# Toroidal expansion of the Coulomb kernel and the capacitance of a torus

## 1. Conventions and statement

SI units; cylindrical coordinates $(\rho,\varphi,z)$; $\psi=\varphi-\varphi'$. For two points off the axis, with $s^2=(\rho-\rho')^2+(z-z')^2$,

$$|\mathbf r-\mathbf r'|^2=2\rho\rho'(\chi-\cos\psi),\qquad \chi=\frac{\rho^2+\rho'^2+(z-z')^2}{2\rho\rho'}=1+\frac{s^2}{2\rho\rho'}. \tag{1}$$

**Kernel.** For $\rho,\rho'>0$ and $\chi>1$,

$$\frac1{|\mathbf r-\mathbf r'|}=\frac1{\pi\sqrt{\rho\rho'}}\sum_{m=-\infty}^{\infty}Q_{|m|-1/2}(\chi)\,e^{im\psi}. \tag{2}$$

With $e_0=1$ and $e_n=2$ for $n\ge1$, equation (1) makes (2) equivalent to

$$\frac1{\sqrt{2(u-\cos\psi)}}=\frac1\pi\sum_{n=0}^\infty e_n\,Q_{n-1/2}(u)\cos n\psi,\qquad u>1. \tag{3}$$

**Capacitance.** A conductor bounded by $(\rho-R)^2+z^2=a^2$, $0<a<R$, stands alone in vacuum. It carries charge $q_{\rm tot}$ at potential $V$ relative to infinity. Put

$$x=\frac Ra,\qquad c=\sqrt{R^2-a^2},\qquad p_n=P_{n-1/2}(x),\qquad q_n=Q_{n-1/2}(x).$$

Then

$$C=\frac{q_{\rm tot}}V=8\varepsilon_0c\,S,\qquad S=\sum_{n=0}^\infty e_n\frac{q_n}{p_n}. \tag{4}$$

Route A obtains (2) and (4) from the field equations. Route B obtains them from a power series and an energy minimum.

### Legendre functions

Let $u=\cosh\xi>1$, $t=e^{-\xi}$, $n=0,1,2,\dots$ Legendre's equation of degree $n-\tfrac12$ is

$$(u^2-1)y''+2uy'-(n^2-\tfrac14)y=0. \tag{5}$$

In the variable $\xi$ it reads $y_{\xi\xi}+\coth\xi\;y_\xi-(n^2-\tfrac14)y=0$. Let $(\cdot)_k$ be the rising factorial, $b_k=(\tfrac12)_k/k!$, and $F$ the Gauss hypergeometric function. The two standard solutions are

$$Q_{n-1/2}(u)=\pi b_n\,t^{n+1/2}F(\tfrac12,n+\tfrac12;n+1;t^2), \tag{6}$$

$$P_{n-1/2}(u)=\Big(\frac{u+1}2\Big)^{n-1/2}F\Big(\tfrac12-n,\tfrac12-n;1;\frac{u-1}{u+1}\Big)=\frac1\pi\int_0^\pi w^{n-1/2}\,d\tau, \tag{7}$$

where $w=\cosh\xi+\sinh\xi\cos\tau$; the last form is Laplace's integral. We use these standard properties, with $\nu=n-\tfrac12$:

- $P_\nu(1)=1$ and $P_\nu=P_{-\nu-1}$.
- $Q_\nu(u)=-\tfrac12\ln(u-1)+O(1)$ as $u\to1$.
- The Wronskian is $Q_\nu P_\nu'-P_\nu Q_\nu'=1/(u^2-1)$.

Define $K(\mu)=\int_0^{\pi/2}(1-\mu\sin^2\tau)^{-1/2}d\tau=\tfrac\pi2F(\tfrac12,\tfrac12;1;\mu)$, for which $K(1-t^2)=\ln(4/t)+o(1)$ as $t\to0$. Since $w=t^{-1}[1-(1-t^2)\sin^2(\tau/2)]$, the case $n=0$ is

$$Q_{-1/2}=2\sqrt t\,K(t^2),\qquad P_{-1/2}=\frac2\pi\sqrt t\,K(1-t^2). \tag{8}$$

Three bounds control the series below.

1. From $b_{k+n}=b_n(n+\tfrac12)_k/(n+1)_k$, equation (6) is the series
$$Q_{n-1/2}(u)=\pi t^{n+1/2}\sum_{k=0}^\infty b_kb_{k+n}t^{2k}. \tag{9}$$
The $b_k$ are positive and decreasing, so $0<Q_{n+1/2}<t\,Q_{n-1/2}$.
2. Averaging Laplace's integral over the degrees $\nu$ and $-\nu-1$ gives $P_{n-1/2}=\pi^{-1}\int_0^\pi w^{-1/2}\cosh(n\ln w)\,d\tau$. Hence $P_{n-1/2}$ is positive and increases with $n$.
3. For $n\ge1$, $w\ge u$ on $0\le\tau\le\pi/2$ gives $P_{n-1/2}(u)\ge\tfrac12u^{n-1/2}$. Also $[(u^2-1)P']'=(n^2-\tfrac14)P>0$, so $P_{n-1/2}$ increases with $u$.

### Toroidal coordinates

For $\eta\ge0$ and $-\pi<\theta\le\pi$ set $\rho+iz=c\coth[(\eta-i\theta)/2]$, that is,

$$\rho=\frac{c\sinh\eta}D,\qquad z=\frac{c\sin\theta}D,\qquad D=\cosh\eta-\cos\theta. \tag{10}$$

The map is conformal in the meridian plane, with scale factor $c/D$. Eliminating $\theta$ gives $(\rho-c\coth\eta)^2+z^2=c^2/\sinh^2\eta$. The conductor's surface is therefore $\eta=\eta_0$, with $\cosh\eta_0=x$ and $\sinh\eta_0=c/a$. The exterior is $0\le\eta<\eta_0$, and the axis is $\eta=0$. On the surface, $\theta=0$ is the outer equator and $\theta=\pi$ the inner one. From (10),

$$r^2=c^2\,\frac{\cosh\eta+\cos\theta}D,\qquad D=\frac{2c^2\cosh\eta}{r^2+c^2},\qquad dA=\frac{c^3}{aD^2}\,d\theta\,d\varphi, \tag{11}$$

where $r=|\mathbf r|$ and $dA$ is the area element on $\eta=\eta_0$.

## 2. Route A: the field equations

### A1. Reduction to the meridian plane

The kernel $G=1/|\mathbf r-\mathbf r'|$ is the solution of $\nabla^2G=-4\pi\delta^3(\mathbf r-\mathbf r')$ that vanishes at infinity. For any $g(\rho,z)$,

$$\nabla^2\big(\rho^{-1/2}g\,e^{im\varphi}\big)=\rho^{-1/2}e^{im\varphi}\Big[g_{\rho\rho}+g_{zz}-\frac{m^2-\frac14}{\rho^2}\,g\Big]. \tag{12}$$

Expand both sides of Poisson's equation in $\psi$:

$$G=\frac1{\sqrt{\rho\rho'}}\sum_mg_m(\rho,z)\,e^{im\psi},\qquad \delta^3=\frac{\delta(\rho-\rho')\,\delta(z-z')}{2\pi\rho}\sum_me^{im\psi}.$$

Equating coefficients,

$$\partial_\rho^2g_m+\partial_z^2g_m-\frac{m^2-\frac14}{\rho^2}\,g_m=-2\,\delta(\rho-\rho')\,\delta(z-z'). \tag{13}$$

### A2. Reduction to one variable

Try $g_m=y(\chi)$. The derivatives of $\chi$ are

$$\chi_\rho=\frac1{\rho'}-\frac\chi\rho,\qquad \chi_z=\frac{z-z'}{\rho\rho'},\qquad \chi_{\rho\rho}=\frac{2\chi}{\rho^2}-\frac1{\rho\rho'},\qquad \chi_{zz}=\frac1{\rho\rho'}.$$

They combine to

$$\rho^2(\chi_\rho^2+\chi_z^2)=\chi^2-1,\qquad \rho^2(\chi_{\rho\rho}+\chi_{zz})=2\chi.$$

By the chain rule, (13) away from the source becomes (5) with $u=\chi$ and $n=|m|$. Thus $g_m=A_mQ_{|m|-1/2}(\chi)+B_mP_{|m|-1/2}(\chi)$.

**Axis.** As $\rho\to0$, $\chi$ grows like $1/\rho$ while $G$ stays bounded, so $g_m=O(\chi^{-1/2})$. By (6), $Q_{|m|-1/2}=O(\chi^{-|m|-1/2})$ meets this condition. By (8), $P_{-1/2}$ behaves as $\chi^{-1/2}\ln\chi$, and by bound 3 the other $P$ grow. Hence $B_m=0$.

**Source.** As $s\to0$, equation (1) gives $Q_{|m|-1/2}(\chi)=-\ln s+O(1)$. Integrate (13) over a small disc about $(\rho',z')$. The flux of $\nabla g_m$ through its rim tends to $-2\pi A_m$, and the integral of $g_m/\rho^2$ tends to zero. So $-2\pi A_m=-2$ and $A_m=1/\pi$.

**Uniqueness.** The constructed mode $(\rho\rho')^{-1/2}g_me^{im\psi}$ is $O(1/r)$ at infinity. Its difference from the true Fourier mode of $G$ is harmonic off the axis and bounded near it, so it extends harmonically across the axis. The difference vanishes at infinity, so the maximum principle makes it zero. This justifies the trial form and proves (2), hence (3).

### A3. Separation outside the torus

The exterior potential $\Phi$ is harmonic, equals $V$ on $\eta=\eta_0$, and vanishes at infinity. Seek it in the axisymmetric form $\Phi=\rho^{-1/2}g$. By (12), $\rho^2(g_{\rho\rho}+g_{zz})+g/4=0$. The map (10) is conformal, and $\rho$ divided by the scale factor is $\sinh\eta$, so

$$\sinh^2\eta\,(g_{\eta\eta}+g_{\theta\theta})+\tfrac14g=0.$$

Put $g=\sqrt{\sinh\eta}\;y(\eta)\cos n\theta$, with integer $n$ for periodicity. Use

$$\big(\sqrt{\sinh\eta}\;y\big)_{\eta\eta}=\sqrt{\sinh\eta}\,\Big[y_{\eta\eta}+\coth\eta\;y_\eta+\Big(\frac14-\frac1{4\sinh^2\eta}\Big)y\Big].$$

The terms in $1/\sinh^2\eta$ cancel, leaving (5) with $u=\cosh\eta$. The axis $\eta=0$ lies in the exterior and $Q$ diverges there, so $y=P_{n-1/2}(\cosh\eta)$. Since $\sqrt{\sinh\eta/\rho}=\sqrt{D/c}$,

$$\Phi=\sqrt D\,\sum_{n=0}^\infty e_nk_n\,P_{n-1/2}(\cosh\eta)\cos n\theta,$$

with constants $k_n$ to be fixed at the surface.

### A4. Boundary condition

Equation (3), with $u=\cosh\eta$ and $\theta$ in place of $\psi$, expands the constant $V$:

$$V=\frac{\sqrt2\,V}\pi\sqrt D\,\sum_ne_n\,Q_{n-1/2}(\cosh\eta)\cos n\theta. \tag{14}$$

Matching at $\eta_0$ gives $k_n=\sqrt2\,Vq_n/(\pi p_n)$, and

$$\Phi=\frac{\sqrt2\,V}\pi\sqrt D\,\sum_ne_n\frac{q_n}{p_n}\,P_{n-1/2}(\cosh\eta)\cos n\theta. \tag{15}$$

For $n\ge1$ and $\eta\le\eta_0$, bound 3 gives $P_{n-1/2}(\cosh\eta)\le p_n$. By bound 1 the $q_n$ decay geometrically. The series therefore converges uniformly, its sum is harmonic, and it takes the value $V$ on the surface. Differentiation brings in powers of $n$, so it may be done term by term.

### A5. Charge from the far field

As $r\to\infty$, (11) forces $\eta\to0$ and $\theta\to0$, with $\sqrt D\sim\sqrt2\,c/r$. Each $P_{n-1/2}(\cosh\eta)\cos n\theta$ tends to 1, so

$$\Phi\sim\frac{2cVS}{\pi r}.$$

Thus (15) vanishes at infinity, and by uniqueness of the exterior Dirichlet problem it is the potential. Gauss's law identifies the coefficient of $1/r$ with $q_{\rm tot}/4\pi\varepsilon_0$. Hence $q_{\rm tot}=8\varepsilon_0cSV$, which is (4).

### A6. Surface field

The outward normal points towards decreasing $\eta$, so the normal field is $E=(D/c)\,\partial_\eta\Phi$ at $\eta_0$. Subtract (14) from (15). The $n$th term then contains the bracket

$$\frac{q_n}{p_n}P_{n-1/2}(\cosh\eta)-Q_{n-1/2}(\cosh\eta).$$

This vanishes at $\eta_0$, so the derivative of $\sqrt D$ drops out. By the Wronskian its $\eta$-derivative there is $1/(p_n\sinh\eta_0)=a/(cp_n)$. Therefore

$$E(\theta)=\frac{\sqrt2\,aV}{\pi c^2}\,(x-\cos\theta)^{3/2}\sum_ne_n\frac{\cos n\theta}{p_n}. \tag{16}$$

The sum converges geometrically by bound 3.

## 3. Route B: power series and minimum energy

### B1. The kernel from the binomial series

With $u=\cosh\xi$ and $t=e^{-\xi}<1$, factorise:

$$2(u-\cos\psi)=t^{-1}(1-te^{i\psi})(1-te^{-i\psi}).$$

The binomial series $(1-\zeta)^{-1/2}=\sum_kb_k\zeta^k$ converges absolutely for $|\zeta|<1$. Hence

$$\frac1{\sqrt{2(u-\cos\psi)}}=\sqrt t\,\sum_{j,k\ge0}b_jb_k\,t^{j+k}e^{i(j-k)\psi}.$$

Absolute convergence allows the terms to be grouped by $m=j-k$. The coefficient of $e^{im\psi}$ is even in $m$, and for $m\ge0$ it is

$$t^{m+1/2}\sum_{k=0}^\infty b_kb_{k+m}t^{2k}=\frac1\pi Q_{m-1/2}(u)$$

by (9). This proves (3). Setting $u=\chi$ and dividing by $\sqrt{\rho\rho'}$ gives (2).

### B2. The variational problem

Thomson's theorem: among surface distributions of fixed total charge, the equilibrium one minimises

$$W=\frac1{8\pi\varepsilon_0}\iint\frac{dq\,dq'}{|\mathbf r-\mathbf r'|},$$

and the minimum is $q_{\rm tot}^2/2C$. The form $W$ is positive definite, hence convex, and it is invariant under rotation about the axis. Averaging a distribution over $\varphi$ therefore cannot raise $W$. So take

$$dq=f(\theta)\,d\theta\,\frac{d\varphi}{2\pi},\qquad q_{\rm tot}=\int_{-\pi}^\pi f\,d\theta,$$

with $f$ square integrable. The energy then involves the average of the kernel over $\psi$, written $\langle\cdot\rangle$.

### B3. The distance in toroidal coordinates

Let $\omega=\theta-\theta'$. Equations (10) and (11) give

$$r^2+r'^2-2zz'=\frac{2c^2}{DD'}(\cosh\eta\cosh\eta'-\cos\omega).$$

Subtract $2\rho\rho'\cos\psi$:

$$|\mathbf r-\mathbf r'|^2=\frac{2c^2}{DD'}(Z-\cos\omega),\qquad Z=\cosh\eta\cosh\eta'-\sinh\eta\sinh\eta'\cos\psi.$$

This has the form (1), with $\omega$ as the angle. For $Z>1$, the series of B1 gives

$$\frac1{|\mathbf r-\mathbf r'|}=\frac{\sqrt{DD'}}{\pi c}\sum_ne_n\,Q_{n-1/2}(Z)\cos n\omega. \tag{17}$$

### B4. A product formula

**Claim.** For $0\le\eta\le\eta'$ and $\eta'>0$,

$$\big\langle Q_{n-1/2}(Z)\big\rangle=P_{n-1/2}(\cosh\eta)\,Q_{n-1/2}(\cosh\eta'). \tag{18}$$

**Proof.** Write $Z=\cosh(\eta'-\eta)+\sinh\eta\sinh\eta'\,(1-\cos\psi)$. For $\eta<\eta'$ this exceeds 1, so $Y=Q_{n-1/2}(Z)$ is smooth. Direct differentiation gives

$$Z_\eta^2+\frac{Z_\psi^2}{\sinh^2\eta}=Z^2-1,\qquad Z_{\eta\eta}+\coth\eta\;Z_\eta+\frac{Z_{\psi\psi}}{\sinh^2\eta}=2Z.$$

With (5) these imply

$$Y_{\eta\eta}+\coth\eta\;Y_\eta+\frac{Y_{\psi\psi}}{\sinh^2\eta}=(n^2-\tfrac14)\,Y.$$

Averaging over $\psi$ removes the third term. So $\langle Y\rangle$ solves Legendre's equation in $\cosh\eta$ and is bounded at $\eta=0$, which makes it a multiple of $P_{n-1/2}(\cosh\eta)$. At $\eta=0$, $Z=\cosh\eta'$, and this fixes the multiple.

As $\eta\to\eta'$, $Y$ is bounded by a constant plus a multiple of $|\ln(1-\cos\psi)|$, which is integrable. Dominated convergence extends (18) to $\eta=\eta'$. ∎

### B5. The energy in diagonal form

Put both points on the surface and average (17) with (18):

$$\Big\langle\frac1{|\mathbf r-\mathbf r'|}\Big\rangle=\frac{\sqrt{DD'}}{\pi c}\sum_ne_n\,p_nq_n\cos n\omega. \tag{19}$$

The kernel is integrable in $(\psi,\omega)$, so Fubini's theorem permits averaging each Fourier coefficient. By the $m=0$ term of (2), the left side has a logarithmic singularity at $\omega=0$. It is thus square integrable, and (19) holds in the mean square.

Define the amplitudes

$$\alpha_n=\int_{-\pi}^\pi\sqrt D\,f\cos n\theta\,d\theta,\qquad \beta_n=\int_{-\pi}^\pi\sqrt D\,f\sin n\theta\,d\theta.$$

Since $\cos n\omega=\cos n\theta\cos n\theta'+\sin n\theta\sin n\theta'$,

$$W=\frac1{8\pi^2\varepsilon_0c}\sum_ne_n\,p_nq_n\,(\alpha_n^2+\beta_n^2). \tag{20}$$

For the charge, write $f=D^{-1/2}\cdot\sqrt D\,f$ and expand $D^{-1/2}$ by (3):

$$q_{\rm tot}=\frac{\sqrt2}\pi\sum_ne_n\,q_n\alpha_n. \tag{21}$$

### B6. Minimisation

All $p_n$ and $q_n$ are positive. Split $q_n\alpha_n=\sqrt{q_n/p_n}\cdot\sqrt{p_nq_n}\,\alpha_n$ and apply the Cauchy–Schwarz inequality to (21):

$$q_{\rm tot}^2\le\frac2{\pi^2}\,S\sum_ne_n\,p_nq_n\alpha_n^2\le16\,\varepsilon_0c\,S\,W.$$

Both inequalities become equalities for $\beta_n=0$ and $\alpha_n=\kappa/p_n$, with $\kappa$ constant. By bound 3 these amplitudes decay geometrically, so they define a smooth, admissible $f$. The minimum is attained:

$$W_{\min}=\frac{q_{\rm tot}^2}{16\,\varepsilon_0cS}=\frac{q_{\rm tot}^2}{2C},\qquad C=8\varepsilon_0c\,S.$$

This is (4).

### B7. The minimising charge

Equation (21) gives $q_{\rm tot}=\sqrt2\,\kappa S/\pi$. With $q_{\rm tot}=CV$, $\kappa=4\sqrt2\,\pi\varepsilon_0cV$. Fourier inversion yields

$$f(\theta)=\frac{2\sqrt2\,\varepsilon_0cV}{\sqrt{x-\cos\theta}}\sum_ne_n\frac{\cos n\theta}{p_n}. \tag{22}$$

By (19) and (3), the potential of this charge on the surface is

$$\frac{\kappa\sqrt D}{4\pi^2\varepsilon_0c}\sum_ne_n\,q_n\cos n\theta=\frac{\kappa}{4\sqrt2\,\pi\varepsilon_0c}=V,$$

independent of $\theta$. By (11), the surface density is $\sigma=aD^2f/(2\pi c^3)$. Inserting (22) gives $\sigma=\varepsilon_0E$ with $E$ as in (16). The two routes thus agree on the local charge as well as on $C$.

## 4. Truncation and the thin ring

Let $t_0=e^{-\eta_0}=x-\sqrt{x^2-1}$. By bounds 1 and 2, each ratio $q_n/p_n$ is less than $t_0$ times the preceding one. If $C_N$ is (4) truncated after $n=N$, a geometric series bounds the remainder:

$$0<C-C_N<16\,\varepsilon_0c\,\frac{q_N}{p_N}\,\frac{t_0}{1-t_0}. \tag{23}$$

By (8) the first term is

$$C_0=8\pi\varepsilon_0c\,\frac{K(t_0^2)}{K(1-t_0^2)}.$$

Let $x\to\infty$. Then $t_0\sim1/(2x)$, $c/R\to1$, $K(t_0^2)\to\pi/2$ and $K(1-t_0^2)=\ln8x+o(1)$. By (23), $(C-C_0)/C_0<2t_0/(1-t_0)\to0$. Therefore

$$C\sim C_{\rm thin}=\frac{4\pi^2\varepsilon_0R}{\ln(8R/a)},\qquad \frac Ra\to\infty. \tag{24}$$

## 5. Aluminium corona ring

Model the ring as an isolated equipotential torus in vacuum. Take $R/a$ = 5, $a$ = 50 mm and $V$ = 100 kV. Then $R$ = 250 mm, $c$ = 244.9 mm and $t_0$ = 0.1010. Equations (6) and (7) give the terms of (4):

| $n$ | $p_n$ | $q_n$ | $e_nq_n/p_n$ | $C_n$ (pF) |
|---|---|---|---|---|
| 0 | 0.74575 | 1.0011 | 1.3424 | 23.2911 |
| 1 | 2.0356 | 0.050630 | 0.049745 | 24.1542 |
| 2 | 13.322 | 0.0038376 | 5.7614 × 10⁻⁴ | 24.1642 |
| 3 | 105.35 | 3.2313 × 10⁻⁴ | 6.1343 × 10⁻⁶ | 24.1643 |

The bound (23) on the remainder after $n=3$ is 1.2 × 10⁻⁵ pF. Hence $S$ = 1.3927, $C$ = 24.16 pF and $q_{\rm tot}$ = 2416 nC.

The thin-ring formula (24) gives 23.69 pF, which is 2.0 % below $C$.

The gap between the thin-ring formula and the series (4) widens as the torus thickens and closes as $R/a$ grows. The plot shows both, with the series summed through $n=6$, together with the truncations $C_0$ and $C_1$, all divided by $4\pi\varepsilon_0R$ so that they depend on $R/a$ alone. At the marked ratio $R/a$ = 5 of the corona ring, $C_1$ is already indistinguishable from $C$, whereas higher terms are needed as $R/a$ approaches 1.

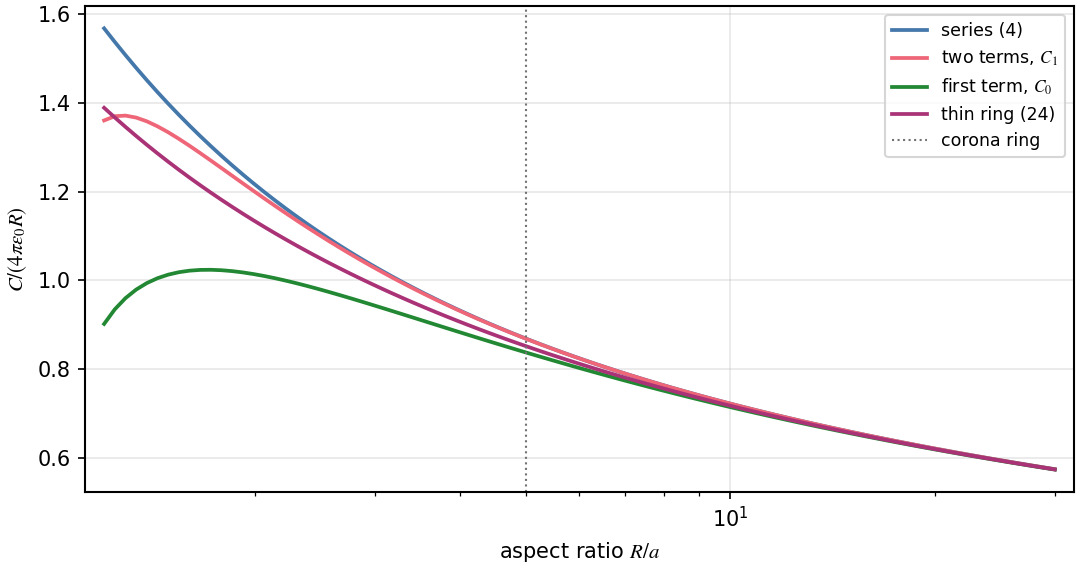

By (16), the surface field is 749 kV/m at the outer equator and 271 kV/m at the inner one. The outer field is larger by a factor of 2.76.

Free, uniform thermal expansion multiplies $R$ and $a$ by the same factor. It leaves $x$ and $S$ unchanged, so $dC/dT=\alpha_LC$, where $\alpha_L$ is the linear expansion coefficient. With the compiled value for aluminium at 293 K, $\alpha_L$ = 23.1 ppm/K (Kaye and Laby Online, NPL), this gives $dC/dT$ = 5.58 × 10⁻⁴ pF/K.

## 6. What each route assumes

**Both routes.**

- The kernel expansion requires $\rho,\rho'>0$ and $\chi>1$: the points lie off the axis and on different coaxial circles.
- The capacitance refers to static charge on one equipotential torus of circular section, with $0<a<R$.
- The exterior is unbounded vacuum, free of charge and of other conductors, with zero potential at infinity.
- The functions $P$ and $Q$ are normalised by (6) and (7), with the properties listed in Section 1.

**Route A.**

- The starting point is local: Poisson's equation for the kernel and Laplace's equation for the potential.
- Boundedness on the axis selects $Q(\chi)$ in the kernel and $P(\cosh\eta)$ in the potential.
- The strength of the point source, through the logarithm of $Q$, fixes the factor $1/\pi$.
- The trial forms are justified by uniqueness, which rests on the maximum principle and on removability of the axis for bounded harmonic functions.
- The charge is read from the far field by Gauss's law, and the surface field uses the Wronskian.

**Route B.**

- The starting point is global: the Coulomb energy of a surface charge, together with Thomson's theorem.
- The factor $1/\pi$ follows from comparing the binomial product with the series (9), which needs $t<1$.
- Convexity and rotational symmetry reduce the trial charges to axisymmetric ones, taken square integrable in $\theta$.
- The diagonal form (20) rests on the product formula (18), carried to coincident surfaces by dominated convergence.
- Positivity of $p_n$ and $q_n$ makes the stationary point a minimum. Any admissible trial charge therefore gives the lower bound $C\ge q_{\rm tot}^2/2W$.

Each route proves (3) for itself before using it, so neither derivation of (4) depends on a step of the other.